Hi Nandini,

For your new monolayer ($\alpha = 1.30$ nm, same lattice constant as our MoS$_2$ model), I'd run 108 × 108 if your code must keep $\epsilon(0)=1$ in the central q cell. That keeps the resulting gap error $D$ below your 0.05 eV limit. You can check it with the blue curve in panel (c), which serves any free-standing, undoped thin sheet.

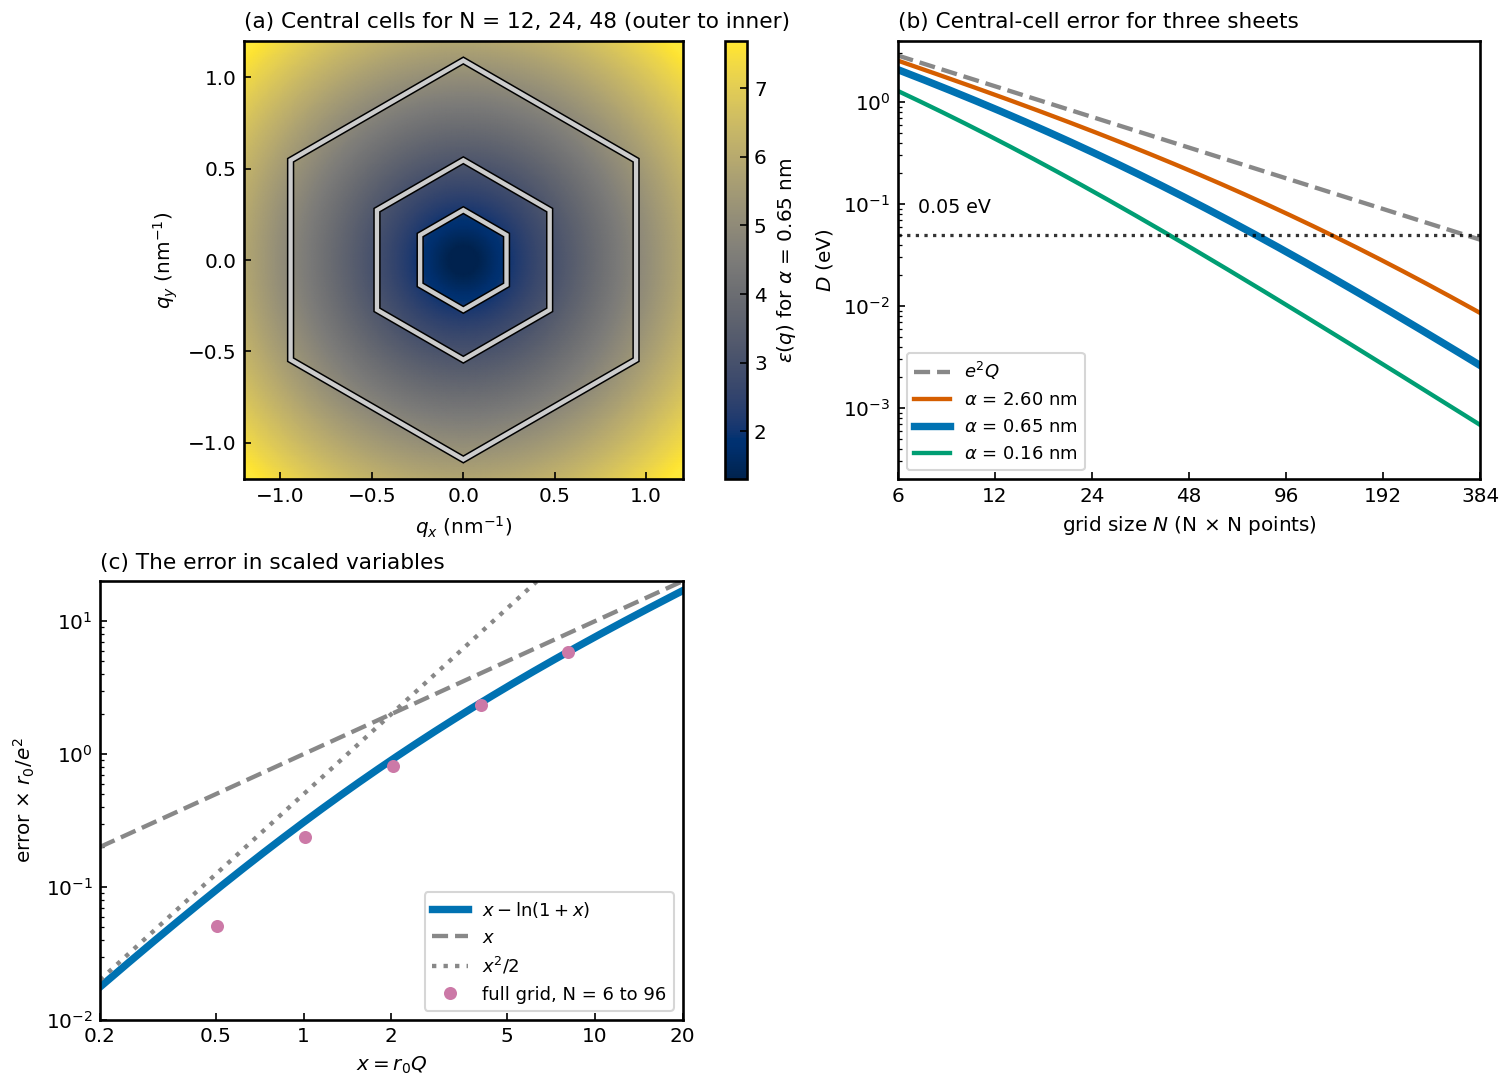

The two scaled variables use $r_0 = 2\pi\alpha$ and $Q$, the radius of a disc with the central cell's area. Your $r_0$ is 8.17 nm, so the limit becomes

$$\frac{0.05 \times 8.17}{1.44} = 0.28 .$$

Find that height on the blue curve and read off $x$ below it. For this lattice $Q = 11.9/N$ nm$^{-1}$, so $N = 97/x$. I rounded up to leave room for reading error.

Panel (b) gives a second check. Your $\alpha$ is twice that of the blue sheet and half that of the orange one, so your crossing with the 0.05 eV line should fall about midway between theirs on the logarithmic axis.

Those crossings also show how to budget for other materials. Going from blue to orange multiplies $\alpha$ by four, yet the required $N$ less than doubles. On fine grids $D \propto \alpha/N^2$, which would give exactly a doubling; at larger $x$, $D$ depends more weakly on $\alpha$. The dashed line is the ceiling: however polarizable the sheet, its central-cell error stays below $e^2Q$.

The pink points are full-grid errors for $\alpha = 0.65$ nm in a static two-band model. Near your $x$ they lie below the curve because sampling in the surrounding cells errs the other way. I wouldn't spend that cancellation in advance.

If you can average the screened interaction over the central cell instead, do that first: in the same model it brings the 12 × 12 error down to −0.04 eV.

Best,
Tomás